**Statement.** Two vibrating parts have modal masses $m_1$, $m_2$ and are coupled by a stiffness $k_c>0$. Let $\omega_1$ be the angular frequency of part 1 while part 2 is held at rest, and $\omega_2$ that of part 2 while part 1 is held. The coupled frequencies obey

$$\omega_\pm^2=\frac{\omega_1^2+\omega_2^2}{2}\pm\sqrt{\left(\frac{\omega_1^2-\omega_2^2}{2}\right)^2+\frac{k_c^2}{m_1m_2}}.\tag{1}$$

Where $\omega_1=\omega_2=\omega_0$, their difference is, to first order in $k_c$,

$$\omega_+-\omega_-\simeq\frac{k_c}{\omega_0\sqrt{m_1m_2}}.\tag{2}$$

If $\omega_1$ is tuned while $\omega_2$, the masses and $k_c$ stay fixed, the smallest difference is $k_c/(\omega_2\sqrt{m_1m_2})$ without remainder, and it lies slightly beside the crossing.

The comments below take the phrases of this statement in turn. Their common premises are linear forces, no damping, constant masses, no coupling through the kinetic energy, and a tuning that stands still during the vibration.

### 1. "coupled by a stiffness $k_c$"

Take two beams joined by a common overhang. Each beam is represented by one mode with amplitude $x_i$ and own stiffness $k_i>0$. The overhang is represented by one massless displacement $y$, with stiffness $s$ to the chip and stiffnesses $c_1$, $c_2$ to the beams. The potential energy is

$$V=\tfrac12k_1x_1^2+\tfrac12k_2x_2^2+\tfrac12c_1(x_1-y)^2+\tfrac12c_2(x_2-y)^2+\tfrac12sy^2 .$$

Since $y$ carries no mass, the force on it vanishes at each instant. The condition $\partial V/\partial y=0$ gives

$$y=\frac{c_1x_1+c_2x_2}{C},\qquad C=c_1+c_2+s .$$

Inserting this $y$ removes it from the energy:

$$V=\tfrac12k_1x_1^2+\tfrac12k_2x_2^2+\tfrac12c_1x_1^2+\tfrac12c_2x_2^2-\frac{(c_1x_1+c_2x_2)^2}{2C}.$$

Collecting the squares and the product yields

$$V=\tfrac12K_1x_1^2+\tfrac12K_2x_2^2-k_cx_1x_2,\tag{3}$$

$$K_i=k_i+c_i-\frac{c_i^2}{C},\qquad k_c=\frac{c_1c_2}{c_1+c_2+s}.\tag{4}$$

A stiffer support $s$ of the overhang lowers $k_c$.

The sign of $k_c$ is a convention. Counting $x_2$ positive in the opposite direction turns $k_c$ into $-k_c$ and leaves the frequencies unchanged, so $k_c>0$ costs no generality.

### 2. "while part 2 is held at rest"

With $x_2=0$ in (3), the equation of motion is $m_1\ddot x_1=-K_1x_1$. Hence

$$\omega_1^2=\frac{K_1}{m_1},\qquad \omega_2^2=\frac{K_2}{m_2}.$$

These are the "uncoupled" frequencies of the statement. They contain the stiffness that the joint adds to each beam.

Cutting the joint defines other frequencies, $\sqrt{k_i/m_i}$, and the choice matters at first order in $k_c$. For $s=0$ the joint acts as one spring $k_c$ between the beams, and (4) gives $K_i=k_i+k_c$. Let the cut frequencies coincide, $k_1/m_1=k_2/m_2=\Omega^2$. The held frequencies then satisfy

$$\omega_1^2-\omega_2^2=k_c\left(\frac1{m_1}-\frac1{m_2}\right).$$

The square root in (1) becomes

$$\sqrt{\frac{k_c^2}{4}\left(\frac1{m_1}-\frac1{m_2}\right)^2+\frac{k_c^2}{m_1m_2}}=\frac{k_c}{2}\left(\frac1{m_1}+\frac1{m_2}\right),$$

and the squared coupled frequencies are

$$\omega_-^2=\Omega^2,\qquad \omega_+^2=\Omega^2+k_c\left(\frac1{m_1}+\frac1{m_2}\right).$$

Their difference exceeds $2k_c/\sqrt{m_1m_2}$, the value at the crossing of the held frequencies, by the factor $(m_1+m_2)/(2\sqrt{m_1m_2})$. By the inequality of the arithmetic and geometric means this factor is at least 1, and it equals 1 when $m_1=m_2$. For unequal masses, the crossing of the cut frequencies is therefore not the place to read off (2).

### 3. "The coupled frequencies obey"

The equations of motion from (3) are

$$m_1\ddot x_1=-K_1x_1+k_cx_2,\qquad m_2\ddot x_2=-K_2x_2+k_cx_1 .$$

Set $q_i=\sqrt{m_i}\,x_i$ and divide the $i$-th equation by $\sqrt{m_i}$. With the abbreviations

$$a=\omega_1^2,\qquad b=\omega_2^2,\qquad \kappa=\frac{k_c}{\sqrt{m_1m_2}},$$

this gives

$$\ddot q=-Dq,\qquad D=\begin{pmatrix}a&-\kappa\\-\kappa&b\end{pmatrix}.$$

The weighting by $\sqrt{m_i}$ makes the matrix symmetric, and this is where the geometric mean $\sqrt{m_1m_2}$ enters. A real symmetric matrix has a complete set of orthogonal eigenvectors, so each motion is a sum of two normal modes. Their squared frequencies $\lambda$ satisfy $\det(D-\lambda)=0$, that is

$$(\lambda-a)(\lambda-b)=\kappa^2.\tag{5}$$

Expanding gives $\lambda^2-(a+b)\lambda+ab-\kappa^2=0$. The quarter discriminant is

$$\frac{(a+b)^2}{4}-ab+\kappa^2=\left(\frac{a-b}{2}\right)^2+\kappa^2,$$

and the two roots $\lambda_\pm=\omega_\pm^2$ are those of (1).

Both roots are positive when their product is, because their sum $a+b$ is positive. The condition for stable vibration is thus

$$\lambda_+\lambda_-=ab-\kappa^2>0.\tag{6}$$

### 4. "the square root": which difference stands in it

The mean and the difference in (1) are formed from squared frequencies. Subtracting the roots gives

$$\omega_+^2-\omega_-^2=2\sqrt{\left(\frac{a-b}{2}\right)^2+\kappa^2}\;\ge\;2\kappa,$$

with equality when $a=b$. The branches do not meet, since a vanishing root would need both $a=b$ and $\kappa=0$, and tuning $a$ alone cannot supply the second condition.

A form in plain frequencies follows near the crossing. Put $\bar\omega=(\omega_1+\omega_2)/2$ and $\Delta=\omega_1-\omega_2$, so that $a-b=2\bar\omega\Delta$. Dividing the difference of squares by the sum $\omega_++\omega_-$ yields

$$\omega_+-\omega_-=\frac{2\sqrt{\bar\omega^2\Delta^2+\kappa^2}}{\omega_++\omega_-}.$$

Let $\Delta/\bar\omega$ and $\kappa/\bar\omega^2$ tend to zero in a fixed ratio. Both branches then tend to $\bar\omega$, the denominator tends to $2\bar\omega$, and to leading order

$$\omega_+-\omega_-\simeq\sqrt{\Delta^2+\left(\frac{\kappa}{\bar\omega}\right)^2}.\tag{7}$$

### 5. "to first order in $k_c$"

At $a=b=\omega_0^2$ the squares are $\omega_\pm^2=\omega_0^2\pm\kappa$. Their distance is $2\kappa$, whereas (2) contains $\kappa$ without the 2. The factor disappears on passing from squares to frequencies:

$$G_0\equiv\omega_+-\omega_-=\frac{\omega_+^2-\omega_-^2}{\omega_++\omega_-}=\frac{2\kappa}{\omega_++\omega_-}.$$

The denominator is $2\omega_0$ to leading order, which gives (2). The remainder follows from the dimensionless coupling $\varepsilon=\kappa/\omega_0^2$, with $0<\varepsilon<1$ by (6):

$$\frac{G_0}{\omega_0}=\sqrt{1+\varepsilon}-\sqrt{1-\varepsilon}=\varepsilon+\frac{\varepsilon^3}{8}+O(\varepsilon^5).\tag{8}$$

The even powers cancel in the difference, so the first correction to (2) is of relative size $\varepsilon^2/8$. Its sign also follows without a series. The square root is strictly concave, so $\omega_++\omega_-<2\omega_0$, and hence $G_0>\kappa/\omega_0$.

### 6. "the smallest difference"

The difference of the squares is smallest at $a=b$. It does not follow that the difference of the frequencies is smallest there, because the sum $\omega_++\omega_-$ also changes with tuning. The question is settled by squaring the gap $G=\omega_+-\omega_-$ and using the sum and product of the roots:

$$G^2=\lambda_++\lambda_--2\sqrt{\lambda_+\lambda_-}=a+b-2\sqrt{ab-\kappa^2}.\tag{9}$$

*Tuning one part.* Keep $b$ and $\kappa$ fixed and vary $a$ over the stable range $a>\kappa^2/b$. Then

$$\frac{\partial G^2}{\partial a}=1-\frac{b}{\sqrt{ab-\kappa^2}},\qquad \frac{\partial^2G^2}{\partial a^2}=\frac{b^2}{2(ab-\kappa^2)^{3/2}}>0 .$$

The function is strictly convex, so a stationary point is its one minimum. The first derivative vanishes when $ab-\kappa^2=b^2$, which means

$$a_*=b+\frac{\kappa^2}{b},\qquad\text{or}\qquad \omega_1^2=\omega_2^2+\frac{\kappa^2}{\omega_2^2}.\tag{10}$$

This point lies in the stable range. Inserting it in (9) gives

$$G_*^2=2b+\frac{\kappa^2}{b}-2b=\frac{\kappa^2}{b},$$

and therefore

$$\boxed{\,G_*=\frac{\kappa}{\omega_2}=\frac{k_c}{\omega_2\sqrt{m_1m_2}}\,}\tag{11}$$

No expansion was made. The first-order expression (2), with $\omega_0=\omega_2$, is thus the true minimum under one-sided tuning, while the gap at the crossing itself is larger by the remainder in (8).

At the minimum the product of the branch frequencies is $\sqrt{ab-\kappa^2}=\omega_2^2$. Together with their difference (11) this fixes both:

$$\omega_\pm=\sqrt{\omega_2^2+\frac{G_*^2}{4}}\pm\frac{G_*}{2}.\tag{12}$$

*Tuning both parts oppositely.* Let $a=\omega_0^2+\eta$ and $b=\omega_0^2-\eta$. Then (9) reads

$$G^2=2\omega_0^2-2\sqrt{\omega_0^4-\eta^2-\kappa^2},$$

which grows with $|\eta|$. On this path the minimum sits at the crossing and equals $G_0$. The minimum splitting therefore depends on the tuning path, and by (8) the two values differ first at order $\varepsilon^3$.

### 7. "slightly beside the crossing"

The displacement (10) has a mechanical reason, found in the shapes of the modes. Let $P_\pm$ be the fraction of the squared length of each eigenvector that lies along $q_1$. Since the kinetic energy is $\tfrac12\dot q_1^2+\tfrac12\dot q_2^2$, this is also part 1's fraction of the kinetic energy in that mode.

The first row of $Dq=\lambda q$ gives $q_2/q_1=(a-\lambda)/\kappa$. With (5) in place of $\kappa^2$,

$$P=\frac{\kappa^2}{\kappa^2+(\lambda-a)^2}=\frac{\lambda-b}{2\lambda-a-b}.$$

Differentiating (5) with respect to $a$ gives $(\lambda'-1)(\lambda-b)+(\lambda-a)\lambda'=0$, so $\lambda'$ equals the same fraction:

$$\frac{\partial\lambda_\pm}{\partial a}=P_\pm,\qquad \frac{\partial\omega_\pm}{\partial a}=\frac{P_\pm}{2\omega_\pm}.$$

Each squared frequency rises with $a$ at a rate equal to the share of the tuned part in its mode. The gap is stationary when the two slopes agree, $P_+/\omega_+=P_-/\omega_-$. Because the eigenvectors are orthogonal, $P_++P_-=1$, and so

$$P_+=\frac{\omega_+}{\omega_++\omega_-}>\frac12 .$$

At the crossing $P_+=P_-=\tfrac12$. There the upper branch rises more slowly than the lower one, because its frequency is larger and the shares are equal. The gap is still shrinking as $\omega_1$ increases, and the minimum comes at a higher $\omega_1$, in agreement with (10).

### 8. "their difference": its meaning in time

At the crossing, the first row of $Dq=\lambda q$ gives $q_1=q_2$ for the lower mode and $q_1=-q_2$ for the upper. Release the system from rest with $q_1=A$ and $q_2=0$. Half the amplitude goes to each mode:

$$q_1=\tfrac A2(\cos\omega_-t+\cos\omega_+t)=A\cos\frac{G_0t}{2}\cos\frac{(\omega_++\omega_-)t}{2},$$

$$q_2=\tfrac A2(\cos\omega_-t-\cos\omega_+t)=A\sin\frac{G_0t}{2}\sin\frac{(\omega_++\omega_-)t}{2}.$$

The slow factor of $q_1$ first vanishes at $t=\pi/G_0$, when that of $q_2$ has reached 1. With the splitting in ordinary frequency, $\delta f=G_0/2\pi$, the transfer time is $1/(2\,\delta f)$.

### 9. Numerical illustration: two GaAs beams with a common overhang

The numbers describe a model pair of beams. Every parameter is assumed, and none is a measured property of GaAs.

| Assumed parameter | Value |
|---|---|
| modal mass $m_1$ | 6 × 10⁻¹¹ kg |
| modal mass $m_2$ | 5 × 10⁻¹¹ kg |
| held frequency $\omega_2/2\pi$ | 300 kHz |
| held frequency $\omega_1/2\pi$ at zero voltage | 299 kHz |
| joint stiffness $c_1$ | 10 N/m |
| joint stiffness $c_2$ | 8 N/m |
| overhang support $s$ | 200 N/m |
| tuning coefficient $g$ | 0.004 per volt |

The piezoelectric action of a voltage $U$ on beam 1 is modelled as $K_1(U)=K_1(0)(1+gU)$. Beam 2, the masses and the joint are left unchanged, so the one-sided result (11) applies.

**Coupling.** Equation (4) gives $k_c=$ 0.367 N/m. The dimensionless coupling is $\varepsilon=k_c/(\omega_2^2\sqrt{m_1m_2})=$ 0.00189.

**Voltage.** The held frequencies cross when $1+gU=\omega_2^2/\omega_1(0)^2$, which gives $U=$ 1.68 V. By (10) the minimum requires $\omega_1^2=\omega_2^2(1+\varepsilon^2)$, and it lies 0.895 mV above the crossing.

**Splitting.** In ordinary frequency, (11) becomes

$$\frac{G_*}{2\pi}=\varepsilon\,\frac{\omega_2}{2\pi},$$

which is 566 Hz. From (12), the two branches stand at 299.717 kHz and 300.283 kHz. At the crossing itself the splitting is larger by 2.5 × 10⁻⁴ Hz, and the transfer time of comment 8 is 0.884 ms.

The voltage $U$ on beam 1 is varied in the plot of the coupled frequencies $\omega_\pm/2\pi$ and the held frequencies, while $\omega_2/2\pi=$ 300 kHz, $k_c=$ 0.367 N/m and the masses stay fixed. The held frequencies cross, but the coupled branches stay apart and draw closer to the held frequencies on either side of the crossing.

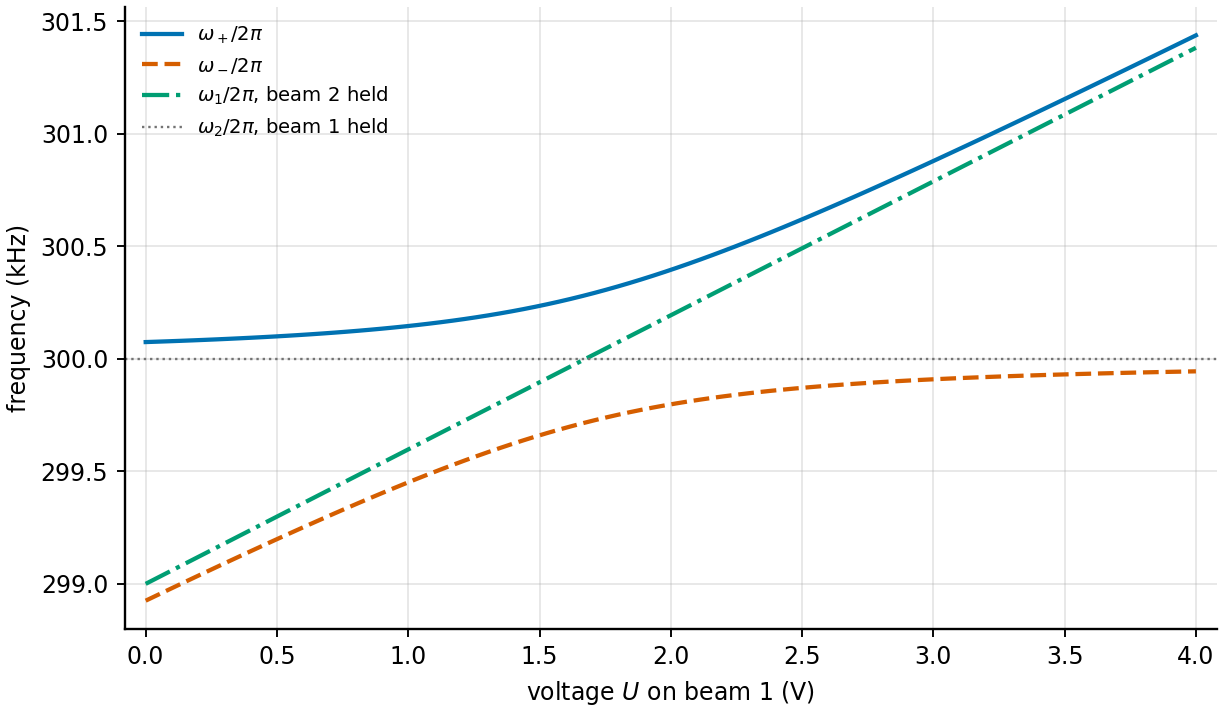

For this model pair, the minimum splitting under voltage tuning is therefore 566 Hz.